# Residual threads from unequal Burgers-vector populations

**The result under comment.** The threading dislocations of a Ge mesa form two mutually annihilating families with areal densities $a(t)$ and $b(t)$:

$$\frac{da}{dt}=\frac{db}{dt}=-K\,a\,b .\tag{1}$$

With $a_0>b_0>0$ and $D=a_0-b_0$,

$$a(t)=\frac{D\,a_0}{a_0-b_0e^{-KDt}},\qquad b(t)=\frac{D\,b_0e^{-KDt}}{a_0-b_0e^{-KDt}},\tag{2}$$

so the total density $n=a+b$ tends to $D$, not to zero.

**Premises.**

1. Each thread runs from the substrate to the top surface. With the line sense taken upwards, its Burgers vector is $+\mathbf b$ in the first family and $-\mathbf b$ in the second.
2. The one reaction is the annihilation of a thread of the first family with a thread of the second. It removes both.
3. No thread is created, and none enters or leaves through the sidewalls.
4. The densities are treated as continuous and uniform over the mesa. Annihilation events occur at the rate $Kab$ per unit area, with constant $K>0$.

Notes 6, 8 and 9 change or add premises, and say so where they do.

## Note 1, on "two annihilating families"

The sign of a Burgers vector has a meaning once the line sense is fixed, because reversing the sense reverses the vector. This is why premise 1 gives every thread the same upward sense.

A Burgers circuit drawn around two threads measures the sum of their vectors. For one thread of each family the sum is $\mathbf b-\mathbf b=0$, so both can disappear without violating conservation of the Burgers vector. For two threads of the same family the sum is $\pm2\mathbf b\neq0$, and their joint disappearance is forbidden.

The same convention settles the case of a half-loop with two arms that reach the surface. A continuous line sense runs up one arm and down the other, with one Burgers vector throughout. Turning the second arm's sense upwards reverses its vector. The two arms therefore belong to opposite families, a fact that Note 8 uses.

## Note 2, on the equal right-hand sides and the factor 2

Let $R$ be the number of annihilation events per unit area and time. Each event takes one thread from each family, so $da/dt=-R$ and $db/dt=-R$. Premise 4 sets $R=Kab$, which is (1). Since $a$ and $b$ are numbers per area, $K$ has the dimension of area per time.

The total loses two threads per event:

$$\frac{dn}{dt}=-2Kab=-\frac K2\left(n^2-D^2\right),\tag{3}$$

where $4ab=(a+b)^2-(a-b)^2$ was used. For equal populations $D=0$, and (3) becomes $dn/dt=-\tfrac12Kn^2$. A rate constant defined by $dn/dt=-K'n^2$ thus corresponds to $K'=K/2$. Equating $K'$ with $K$ would double the predicted rate.

## Note 3, on why a floor exists at all

Subtracting the two equations of Note 2 gives

$$\frac{d(a-b)}{dt}=-R+R=0 .$$

The form of $R$ has dropped out. The difference keeps its initial value $D$ for any law of encounter, provided premises 2 and 3 hold. Moreover,

$$a+b=|a-b|+2\min(a,b)\ \ge\ |D| .\tag{4}$$

The floor is therefore a matter of counting. What the kinetics must supply is the proof that the minority density tends to zero, so that the floor is approached.

## Note 4, on the integration

Partial fractions can be avoided by following the ratio of the densities. First, the logarithms must be legitimate. Equation (1) integrates formally to

$$b(t)=b_0\exp\left(-K\int_0^t a(t')\,dt'\right)>0,$$

and the same argument with the letters exchanged gives $a(t)>0$. Both densities stay positive at every finite time, and one may divide by them:

$$\frac{d\ln b}{dt}=-Ka,\qquad \frac{d\ln a}{dt}=-Kb .$$

The difference of these equations contains the conserved quantity alone:

$$\frac{d}{dt}\ln\frac ba=-K(a-b)=-KD
\quad\Longrightarrow\quad
\frac ba=\frac{b_0}{a_0}\,e^{-KDt}.\tag{5}$$

The ratio decays as a pure exponential from the start, although neither density does. Now write $a-b=D$ as $a\,(1-b/a)=D$ and insert (5):

$$a=\frac{D}{1-(b_0/a_0)e^{-KDt}}=\frac{D\,a_0}{a_0-b_0e^{-KDt}} .$$

Multiplying by the ratio (5) gives $b$, and (2) is complete. The denominator is at least $a_0-b_0>0$ for $t\ge0$, so the solution has no singularity there. At $t=0$ it equals $D$, which returns $a_0$ and $b_0$. As $t\to\infty$ the exponential vanishes, so $a\to D$, $b\to0$ and $n\to D$.

## Note 5, on the sign of $D$ and the balanced case

The condition $D>0$ names the majority family $a$. The algebra of Note 4 did not need it, except for the sign of the denominator. If $D<0$, numerator and denominator in (2) are both negative, $a\to0$ and $b\to|D|$.

A form of the total that treats both signs alike follows from (2). Put $x=KDt/2$ and $n_0=a_0+b_0$, and multiply numerator and denominator by $e^x$:

$$n=D\,\frac{a_0e^{x}+b_0e^{-x}}{a_0e^{x}-b_0e^{-x}}
=D\,\frac{n_0\cosh x+D\sinh x}{D\cosh x+n_0\sinh x}.$$

Division by $\cosh x$ gives

$$n(t)=D\,\frac{n_0+D\tanh(KDt/2)}{D+n_0\tanh(KDt/2)} .\tag{6}$$

Replacing $D$ by $-D$ leaves (6) unchanged. For $D\to0$ at fixed $t$, $\tanh(KDt/2)/D\to Kt/2$, and

$$n(t)\to\frac{n_0}{1+\tfrac12Kn_0t}.\tag{7}$$

Both orders of the limits $t\to\infty$ and $D\to0$ end at zero, but by different intermediate results. Taking $t\to\infty$ first gives the floor $|D|$, which vanishes as $D\to0$. Taking $D\to0$ first gives (7), which then decays to zero as $2/(Kt)$. For fixed $D\neq0$, the floor replaces this algebraic decay.

## Note 6, on a varying rate constant and leaking sidewalls

**Temperature cycles.** Replace the constant $K$ of premise 4 by a function $K(t)\ge0$. Dividing (1) by $K(t)$ amounts to using $\theta=\int_0^tK(t')\,dt'$ as the clock. All formulas above hold with $Kt$ replaced by $\theta$. If $\theta$ grows without bound, the total tends to $|D|$. If $\theta$ stays finite, the minority density stays positive and the total remains above $|D|$. No anneal schedule gets below the floor under premises 2 and 3.

**Loss at the sidewalls.** Now relax premise 3: let each thread, of either family, leave with a constant probability $g>0$ per unit time. Then

$$\frac{da}{dt}=-Kab-ga,\qquad \frac{db}{dt}=-Kab-gb .$$

The difference is no longer conserved; it obeys $a-b=De^{-gt}$. Set $a=e^{-gt}\alpha$ and $b=e^{-gt}\beta$. The loss terms cancel, and

$$\frac{d\alpha}{dt}=\frac{d\beta}{dt}=-Ke^{-gt}\alpha\beta .$$

This is (1) with the clock $s=(1-e^{-gt})/g$. Hence $a(t)=e^{-gt}a_{(2)}(s)$ and $b(t)=e^{-gt}b_{(2)}(s)$, where the subscript denotes the functions in (2). Because $\alpha+\beta\le n_0$, the total is at most $n_0e^{-gt}$ and tends to zero. A lasting floor thus depends on premise 3, which is restored from here on.

## Note 7, on the approach to the floor

Since $n-D=2b$ for $D>0$, the excess over the floor is twice the minority density. Equation (2) gives

$$\lim_{t\to\infty}b(t)\,e^{KDt}=\frac{D\,b_0}{a_0}.\tag{8}$$

A shortcut that holds the majority at its final value $D$ from the start would give $b_0e^{-KDt}$. It has the right exponent, but its prefactor is too large by the factor $a_0/D$. The difference comes from the early stage, in which the majority exceeds $D$ and removes the minority faster.

The time at which $b=\varepsilon D$ follows by solving (2) for the exponential, $e^{-KDt}=\varepsilon a_0/[(1+\varepsilon)b_0]$:

$$t_\varepsilon=\frac1{KD}\ln\frac{(1+\varepsilon)\,b_0}{\varepsilon\,a_0}.\tag{9}$$

It is positive when $b_0>\varepsilon D$, that is, when the minority starts above the chosen level. At $t_\varepsilon$ the total is $(1+2\varepsilon)D$.

## Note 8, on the square root of the thread number

Equation (1) takes $D$ as given. A mesa of area $A$ with $N=n_0A$ threads needs a further premise to supply it.

5. Each thread belongs to either family with probability $1/2$, independently of the others.

Let $\sigma_i=+1$ for a thread of the first family and $-1$ for one of the second, and let $S=\sum_{i=1}^N\sigma_i$ be the count difference. Each $\sigma_i$ has mean zero and $\sigma_i^2=1$. Independence removes the cross terms, so

$$\langle S\rangle=0,\qquad \langle S^2\rangle=N .$$

The vanishing mean does not make the mean floor vanish, since the floor is $|S|/A$. Its root-mean-square value over many such mesas is

$$D_{\rm rms}=\frac{\sqrt N}{A}=\sqrt{\frac{n_0}{A}} .\tag{10}$$

At fixed initial density, the rms floor is higher in a smaller mesa. For a square of side $L$ it scales as $1/L$. As a fraction of the initial density it is $1/\sqrt N$.

**The mean of $|S|$.** Add the threads one at a time and call the partial sum $S_k$. If $S_k=s\neq0$, the next thread leaves the mean modulus unchanged, because $\tfrac12(|s+1|+|s-1|)=|s|$ for a nonzero integer. If $S_k=0$, the modulus rises by one. Hence $\langle|S_N|\rangle$ is the sum of the probabilities of $S_k=0$ for $k=0,\dots,N-1$. These vanish for odd $k$ and equal $u_j=\binom{2j}{j}4^{-j}$ for $k=2j$. For even $N=2m$,

$$\langle|S|\rangle=\sum_{j=0}^{m-1}u_j=2m\,u_m=N\binom{N}{N/2}2^{-N}.\tag{11}$$

The sum follows by induction. It holds for $m=1$, and $u_{m+1}=u_m(2m+1)/(2m+2)$ turns $2mu_m+u_m$ into $(2m+2)u_{m+1}$. Stirling's formula gives $u_m\sim1/\sqrt{\pi m}$, so $\langle|S|\rangle\sim\sqrt{2N/\pi}$ for large $N$. The mean and the rms floor share the square root but differ in the factor.

**What independence excludes.** Suppose instead that a fraction $p$ of the threads consists of half-loop arms whose partners lie in the same mesa. By Note 1 each such pair contributes zero to $S$. If the other $(1-p)N$ threads satisfy premise 5, then $\langle S^2\rangle=(1-p)N$. With $p=1$ there is no imbalance and no floor. The full $\sqrt N$ in (10) belongs to $p=0$.

## Note 9, on fractions of a thread

A small mesa holds whole threads, while (2) yields fractions. Replace premise 4 by its counting version: each pair of opposite threads annihilates with probability $K\,dt/A$ in the interval $dt$. With minority count $j$ and fixed excess $\Delta=|S|$, there are $j(j+\Delta)$ such pairs, and the event rate is $Kj(j+\Delta)/A$. Per unit area this is $Kab$, as before.

**The mean count.** Angle brackets now denote the average over repeated anneals from the same initial counts. Then

$$\frac{d\langle j\rangle}{dt}=-\frac KA\left(\langle j\rangle^2+\Delta\langle j\rangle+\operatorname{Var}j\right)\le-\frac KA\langle j\rangle\left(\langle j\rangle+\Delta\right).$$

The rate law (1) is the case of equality. Both start from the same value, so the comparison theorem for first-order differential equations gives $\langle j\rangle\le A\,b(t)$. The fractional minority in (2) is therefore an upper bound on the mean minority count.

**The mean time to completion.** At constant event rate, the mean waiting time is the reciprocal of that rate. Starting with $M$ minority threads and $\Delta\ge1$, the waiting times add to

$$T=\frac AK\sum_{j=1}^{M}\frac1{j(j+\Delta)}
=\frac{A}{K\Delta}\left(H_M+H_\Delta-H_{M+\Delta}\right),\tag{12}$$

with $H_m=\sum_{i=1}^m1/i$. The second form uses $\frac1{j(j+\Delta)}=\frac1\Delta\left(\frac1j-\frac1{j+\Delta}\right)$. Since $T$ is finite, the minority dies out with probability one, and exactly $\Delta$ threads remain.

## Note 10, a numerical illustration: one small Ge mesa

Take a model square Ge mesa of side 10 µm with 100 threads, annealed for 600 s. The rate constant is an assumed parameter, $K=$ 5 × 10⁻¹⁰ cm²/s, so the times and the densities during the anneal are results of the model.

**Imbalance.** The initial density is $n_0=N/A=$ 1.00 × 10⁸ cm⁻². Choose a mesa whose count difference equals the rms value $\sqrt N=$ 10. Its families then hold 55 and 45 threads. By (10) the floor is $D=$ 1.00 × 10⁷ cm⁻². Over many mesas of this kind, (11) gives a mean count difference of 7.96.

**After the anneal.** The exponent is $KDt=$ 3, and (2) gives:

| Quantity | Value in cm⁻² |
|---|---|
| majority density $a$ | 1.04 × 10⁷ |
| minority density $b$ | 4.25 × 10⁵ |
| total density $n$ | 1.08 × 10⁷ |
| total from (7), equal populations | 6.25 × 10⁶ |

The balanced formula (7), with the same $n_0$, $K$ and time, predicts a total below the floor $D$, which this mesa cannot reach.

The total density $n$ is plotted against the annealing time $t$ on logarithmic axes, for this mesa and for equal populations, with $n_0=$ 1.00 × 10⁸ cm⁻² and $K=$ 5 × 10⁻¹⁰ cm²/s held fixed. The two curves nearly coincide at first. Later the balanced one falls through the floor $D=$ 1.00 × 10⁷ cm⁻² and keeps falling, while that of the mesa levels off at the floor.

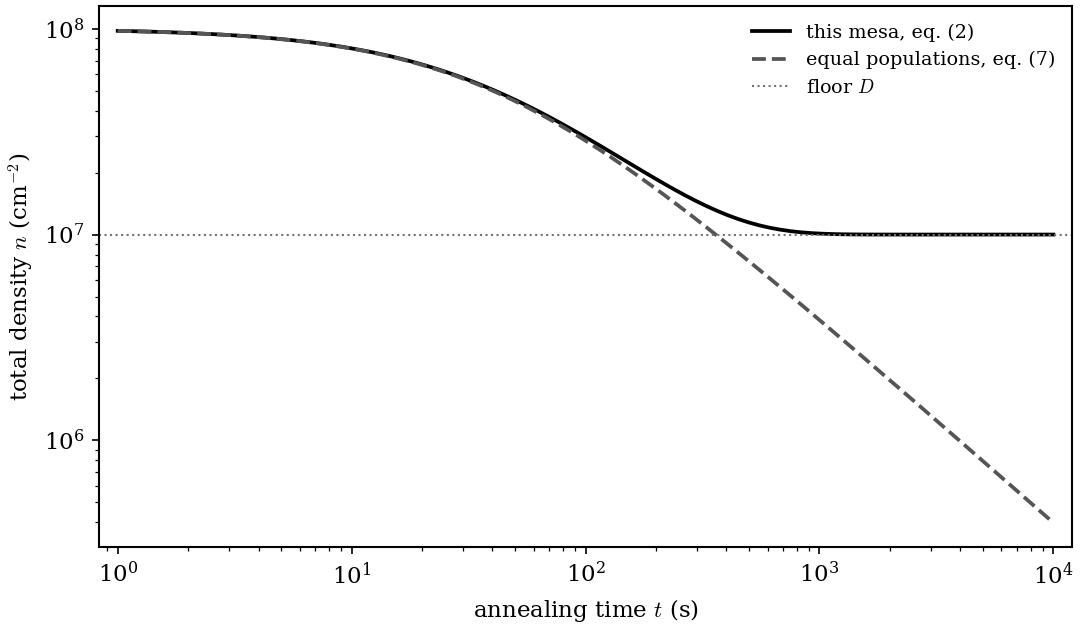

**Reading the fraction.** The minority density corresponds to $Ab=$ 0.425 thread, less than one. By Note 9 this bounds the mean minority count from above. The mean total density over repeated anneals thus lies between $D$ and the tabulated $n$.

**Times.** For $\varepsilon=$ 0.01, equation (9) gives $t_\varepsilon=$ 883 s. The mean time (12) until the last minority thread has gone is 546 s, shorter than the anneal. From then on the mesa keeps 10 threads of a single family, and under the stated premises further annealing removes none of them.